# Shot noise of a junction diode at arbitrary bias

An ideal diode at voltage $V$ and temperature $T$ carries the mean current

$$I=I_0\left(e^{u}-1\right),\qquad u=\frac{qV}{kT},$$

where $I_0$ is the saturation current, $q>0$ the elementary charge and $k$ the Boltzmann constant. This current is the difference of two opposing flows of carriers. We find its noise from four premises.

1. The junction has one temperature and no series resistance. Its voltage is held fixed unless a problem says otherwise.
2. Each flow is a Poisson process: the numbers of crossings in disjoint time intervals are independent and Poisson distributed.
3. The two flows are independent of each other, and the model contains no other source of fluctuation.
4. Each crossing drives a charge of magnitude $q$ through the external circuit as a rectangular pulse of duration $\tau$.

Angle brackets denote ensemble averages, $\delta$ denotes the deviation from the mean, and $\mathrm{j}^2=-1$. Spectral densities are **one-sided**, so that $\langle\delta i^2\rangle=\int_0^\infty S_i\,df$. For a record of length $\Theta$,

$$S_i(f)=\lim_{\Theta\to\infty}\frac{2}{\Theta}\left\langle|\delta X|^2\right\rangle,\qquad X=\int_0^\Theta i(t)\,e^{-2\pi\mathrm{j}ft}\,dt .$$

## Problem 1. The noise of one flow

Carriers cross in one direction at a mean rate $r$, giving a mean current $I_1=qr$. Find the spectral density of the current and its low-frequency value.

**Solution.** Divide the record into slots of length $\Delta t$, which will tend to zero. The number $n$ of crossings in a slot has the distribution $P(n)=e^{-\mu}\mu^n/n!$ with $\mu=r\,\Delta t$. Summing over $n$ gives $\langle n\rangle=\mu$ and $\langle n(n-1)\rangle=\mu^2$, so

$$\langle\delta n^2\rangle=\mu^2+\mu-\mu^2=r\,\Delta t .$$

A pulse of height $q/\tau$ starting at time zero has the Fourier transform $qW(f)$, with

$$W(f)=\frac1\tau\int_0^\tau e^{-2\pi\mathrm{j}ft}\,dt,\qquad |W|^2=\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2 .$$

Pulses cut by the ends of the record contribute an amount that does not grow with $\Theta$, and they drop out of the limit. Adding the pulses of all slots, with starting times $t_l$, gives

$$\delta X=qW(f)\sum_l\delta n_l\,e^{-2\pi\mathrm{j}ft_l}.$$

> **Predict.** The square $|\delta X|^2$ is a double sum over slots. Which terms survive the average?

Different slots are independent, so $\langle\delta n_l\,\delta n_{l'}\rangle=0$ for $l\ne l'$. Each of the $\Theta/\Delta t$ diagonal terms contributes $r\,\Delta t$, and its phase factors cancel. Hence $\langle|\delta X|^2\rangle=q^2|W|^2r\Theta$ and

$$S_i(f)=2qI_1\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2. \tag{1}$$

The factor 2 can be checked by counting. The current at any instant is $q/\tau$ times the number of crossings in the preceding interval $\tau$, so its variance is $(q/\tau)^2r\tau=q^2r/\tau$. Integrating (1) with $\int_0^\infty|W|^2df=1/(2\tau)$ gives the same value.

Since $1-x^2/3\le(\sin x/x)^2\le1$, replacing $|W|^2$ by 1 changes it by at most $(\pi f\tau)^2/3$. From here on, *low frequency* means $\pi f\tau\ll1$, and in this range

$$S_i=2qI_1. \tag{2}$$

## Problem 2. The two flows over a Schottky barrier

A metal touches an n-type semiconductor. The top of the barrier lies an energy $\Phi$ above the Fermi level of the metal, and $\Phi$ is independent of bias. The voltage $V$ is the potential of the metal relative to the semiconductor, and positive current flows from metal to semiconductor.

At the barrier top, take a parabolic band with isotropic mass $m^*$ and two spin states. Electrons pass without reflection and carry the occupation of the side they come from. Assume $\Phi\gg kT$ and $\Phi-qV\gg kT$, so that these occupations are Boltzmann factors. Find each flow separately.

**Solution.** Let the barrier top lie an energy $\Delta$ above the Fermi level of the emitting side. A state of momentum $\mathbf p$ at the top is occupied with probability $e^{-\Delta/kT}e^{-p^2/2m^*kT}$. There are $2/h^3$ states per unit volume of phase space, where $h$ is the Planck constant. With $x$ normal to the interface, the flux per unit area is

$$\Gamma=\frac{2}{h^3}\,e^{-\Delta/kT}\int_0^\infty\frac{p_x}{m^*}\,e^{-p_x^2/2m^*kT}dp_x\left(\int_{-\infty}^{\infty}e^{-p_y^2/2m^*kT}dp_y\right)^2 .$$

The first integral equals $kT$. The squared integral, which covers both transverse directions, equals $2\pi m^*kT$. A contact of area $A$ therefore carries a flow of magnitude

$$qA\Gamma=AA^*T^2e^{-\Delta/kT},\qquad A^*=\frac{4\pi qm^*k^2}{h^3}.$$

> **Predict.** A forward bias raises the Fermi level of the semiconductor by $qV$ relative to that of the metal. Which flow changes?

Electrons leaving the metal see $\Delta=\Phi$ at every bias and form the reverse flow $I_r$. Electrons leaving the semiconductor see $\Delta=\Phi-qV$ and form the forward flow $I_f$. Thus

$$I_f=I_0e^{u},\qquad I_r=I_0,\qquad I_0=AA^*T^2e^{-\Phi/kT}. \tag{3}$$

The difference $I_f-I_r$ is the ideal diode law, and the forward flow can be written $I_f=I+I_0$.

## Problem 3. Combining the flows

Find the low-frequency noise of the net current at arbitrary bias. At what forward voltage does it come within 1 % of $2qI$ at 300 K?

**Solution.** Forward and reverse pulses have opposite signs, so $\delta X=\delta X_f-\delta X_r$.

> **Predict.** The mean currents subtract. Do the spectral densities subtract too?

Expanding the square gives

$$\langle|\delta X|^2\rangle=\langle|\delta X_f|^2\rangle+\langle|\delta X_r|^2\rangle-2\,\mathrm{Re}\,\langle\delta X_f\,\delta X_r^*\rangle .$$

By independence, the last average factors into two means of deviations, each of which is zero. The spectral densities therefore add. Applying (2) to each flow and inserting (3),

$$\boxed{S_i=2q(I_f+I_r)=2qI_0\left(e^u+1\right)=2q\,(I+2I_0)} \tag{4}$$

This step uses the two flows $I_0e^u$ and $I_0$ and no further detail of the barrier. Equation (4) thus holds at low frequency for any junction that has these flows and obeys the four premises. It has three simple limits.

| Bias | Mean current | Flows that contribute | $S_i$ |
|---|---|---|---|
| $u\gg1$ | $I_0e^u$ | forward | $2qI$ |
| $u=0$ | 0 | both equally | $4qI_0$ |
| $u\ll-1$ | $-I_0$ | reverse | $2qI_0$ |

For $I\ne0$, dividing (4) by the noise of a single flow of magnitude $|I|$ gives

$$\frac{S_i}{2q|I|}=\frac{e^u+1}{|e^u-1|}=\coth\frac{|u|}{2}. \tag{5}$$

In forward bias this ratio exceeds 1 by $2/(e^u-1)$. The excess is smaller than a tolerance $\varepsilon$ when $u>\ln(1+2/\varepsilon)$. For 1 % the threshold is $u=$ 5.30, which corresponds to 137 mV at 300 K.

## Problem 4. Comparison with thermal noise

Nyquist's theorem states that a two-terminal element in thermal equilibrium, with conductance $g$, has the current noise $4kTg$ for $hf\ll kT$. Show that (4) agrees with it at zero bias. Then find the noise temperature $T_n$, defined by $S_i=4kT_ng$, at arbitrary bias.

**Solution.** The low-frequency small-signal conductance is

$$g=\frac{dI}{dV}=\frac{qI_0e^u}{kT}=\frac{q(I+I_0)}{kT}. \tag{6}$$

At zero bias it equals $g_0=qI_0/kT$. Substituting $qI_0=kTg_0$ in (4) gives

$$S_i(V=0)=4qI_0=4kTg_0 .$$

The shot noise of the two balanced flows is the whole equilibrium noise of the junction. Adding a separate thermal source $4kTg_0$ would count the same fluctuation twice.

> **Predict.** Under forward bias, is the noise larger or smaller than $4kTg$ evaluated at the operating point?

Equation (6) gives $4kTg=4q(I+I_0)$. Comparison with (4) yields

$$S_i=4kTg-2qI,\qquad T_n=\frac T2\,\frac{I+2I_0}{I+I_0}=\frac T2\left(1+e^{-u}\right). \tag{7}$$

The noise is smaller than $4kTg$ in forward bias and larger in reverse bias. The reason is that both flows contribute to $S_i$, while $g$ comes from the forward flow, the one that responds to $V$. For $u\gg1$ the share of the reverse flow vanishes and $T_n\to T/2$. A biased diode is out of equilibrium, so this limit does not contradict Nyquist's theorem.

At what bias does either familiar formula, $2q|I|$ or $4kTg$, give the noise of the diode? The plot compares both with (4) as functions of $u$, in units of $2qI_0$ at fixed $T$ and $I_0$. The Nyquist form crosses $S_i$ only at zero bias, where $2q|I|$ vanishes, while $2q|I|$ merges with $S_i$ in reverse bias and in forward bias stays below it by the constant $4qI_0$, a shrinking fraction of the total.

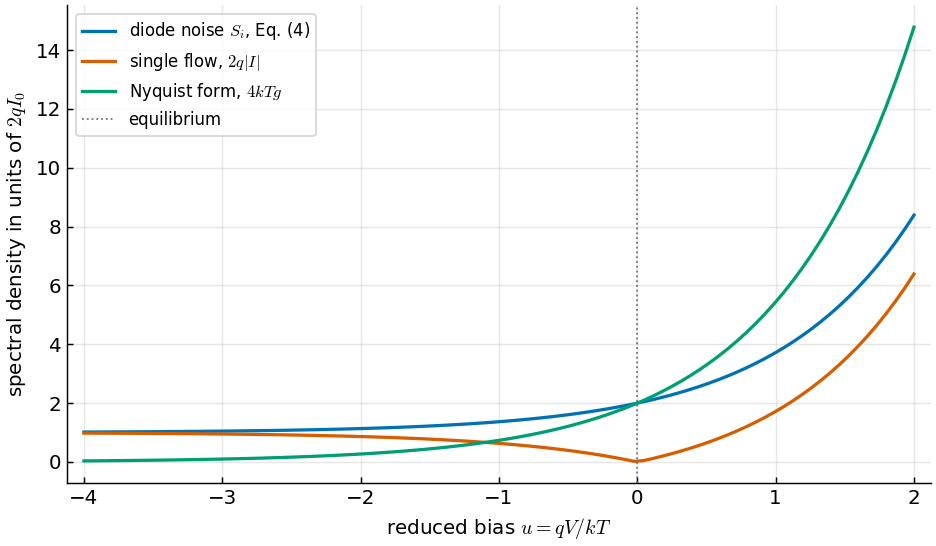

## Problem 5. Voltage noise under current bias

A noiseless current source now supplies the current $I$, and a constant total capacitance $C$ lies in parallel with the junction. Find the spectral density and the variance of the voltage fluctuation $v$. Assume $q|v|\ll kT$, so that the diode law can be linearised. Assume also $\tau\ll C/g$, and treat $g$ and $S_i$ as independent of frequency.

**Solution.** The junction current deviates from its mean by $gv+\delta i$, where $\delta i$ has the spectrum (4) at the operating point. The source current is constant, so charge conservation requires

$$C\frac{dv}{dt}+gv=-\delta i .$$

Each Fourier component of $\delta i$ is divided by the admittance $g+2\pi\mathrm{j}fC$. Therefore

$$S_v(f)=\frac{S_i}{g^2+(2\pi fC)^2},\qquad S_v(0)=\frac{2(kT)^2}{q}\,\frac{I+2I_0}{(I+I_0)^2}. \tag{8}$$

The spectrum falls to half its low-frequency value at $f_c=g/(2\pi C)$.

> **Predict.** In equilibrium, equipartition gives $\langle v^2\rangle=kT/C$. What replaces $T$ under bias?

Integrating (8) over positive frequencies and using the definition of $T_n$,

$$\langle v^2\rangle=\frac{S_i}{g^2}\,\frac{\pi}{2}f_c=\frac{S_i}{4gC}=\frac{kT_n}{C}. \tag{9}$$

The noise temperature replaces $T$. The variance is $kT/C$ at zero bias, as equipartition requires, and tends to $kT/(2C)$ for $u\gg1$.

## Problem 6. A platinum silicide Schottky diode at 10 μA

A platinum silicide Schottky diode carries a forward current of 10 μA at 300 K. Represent it by the model of Problem 2, with these assumed parameters:

- barrier height 0.85 eV;
- area 4 μm²;
- effective mass 0.5 times the free-electron mass;
- pulse duration 1 ps;
- total parallel capacitance 1 pF.

Call this contact A. Contact B is a second model, with an assumed barrier of 0.25 eV and the other parameters unchanged. Results that depend on these parameters belong to the models and are not measured properties of platinum silicide.

For each contact, find the current noise at fixed voltage and its rms value in the band from zero to $B=$ 1 MHz. Find also the voltage noise under current bias, and check the inequalities used in the derivation.

**Solution.** The assumed mass gives $A^*=$ 60.1 A cm⁻² K⁻². Equation (3) then fixes $I_0$, and the diode law gives $V=(kT/q)\ln(1+I/I_0)$ with $kT/q=$ 25.9 mV.

> **Predict.** Both contacts carry the same mean current. Which has the larger current noise, and which has the larger low-frequency voltage noise?

Equations (4) to (9) give the following values.

| Quantity | Contact A | Contact B |
|---|---|---|
| $I_0$ (A) | 1.14 × 10⁻¹⁵ | 1.37 × 10⁻⁵ |
| $V$ (mV) | 592 | 14.2 |
| $g$ (mA/V) | 0.387 | 0.915 |
| $S_i$ (A²/Hz) | 3.20 × 10⁻²⁴ | 1.20 × 10⁻²³ |
| $S_i/(2qI)$ | 1 | 3.73 |
| $4kTg$ (A²/Hz) | 6.41 × 10⁻²⁴ | 1.52 × 10⁻²³ |
| $T_n$ (K) | 150 | 237 |
| $\sqrt{S_iB}$ (nA) | 1.79 | 3.46 |
| $S_v(0)$ (V²/Hz) | 2.14 × 10⁻¹⁷ | 1.43 × 10⁻¹⁷ |
| $f_c$ (MHz) | 61.6 | 146 |
| $\sqrt{\langle v^2\rangle}$ (μV) | 45.5 | 57.2 |

The inequalities are met by both contacts. The largest occupation at the barrier top, $e^{-(\Phi-qV)/kT}$, is 4.6 × 10⁻⁵ for A and 1.1 × 10⁻⁴ for B, as the Boltzmann form requires. At the upper edge of the band, $(\pi B\tau)^2/3$ is 3.3 × 10⁻¹². The ratios $g\tau/C$ and $q\sqrt{\langle v^2\rangle}/kT$ are larger for B, where they are 9.1 × 10⁻⁴ and 0.0022, both much less than 1.

In contact B the saturation current exceeds the mean current. The net 10 μA is the difference between a forward flow of 23.7 μA and a reverse flow of 13.7 μA. Both flows fluctuate, so its current noise is 3.73 times $2qI$ and is the larger of the two. Its low-frequency voltage noise is nevertheless the smaller, because at fixed $I>0$ the factor $(I+2I_0)/(I+I_0)^2$ in (8) decreases as $I_0$ grows.

In contact A, the model of the platinum silicide diode, $I_0/I$ is 1.1 × 10⁻¹⁰, so (4) reduces to $2qI$. This limit is independent of the assumed barrier, area and mass as long as $I_0\ll I$. At 10 μA the current noise is therefore **3.20 × 10⁻²⁴ A²/Hz**, or 1.79 nA rms in 1 MHz. This spectral density is half of $4kTg$ and corresponds to a noise temperature of 150 K.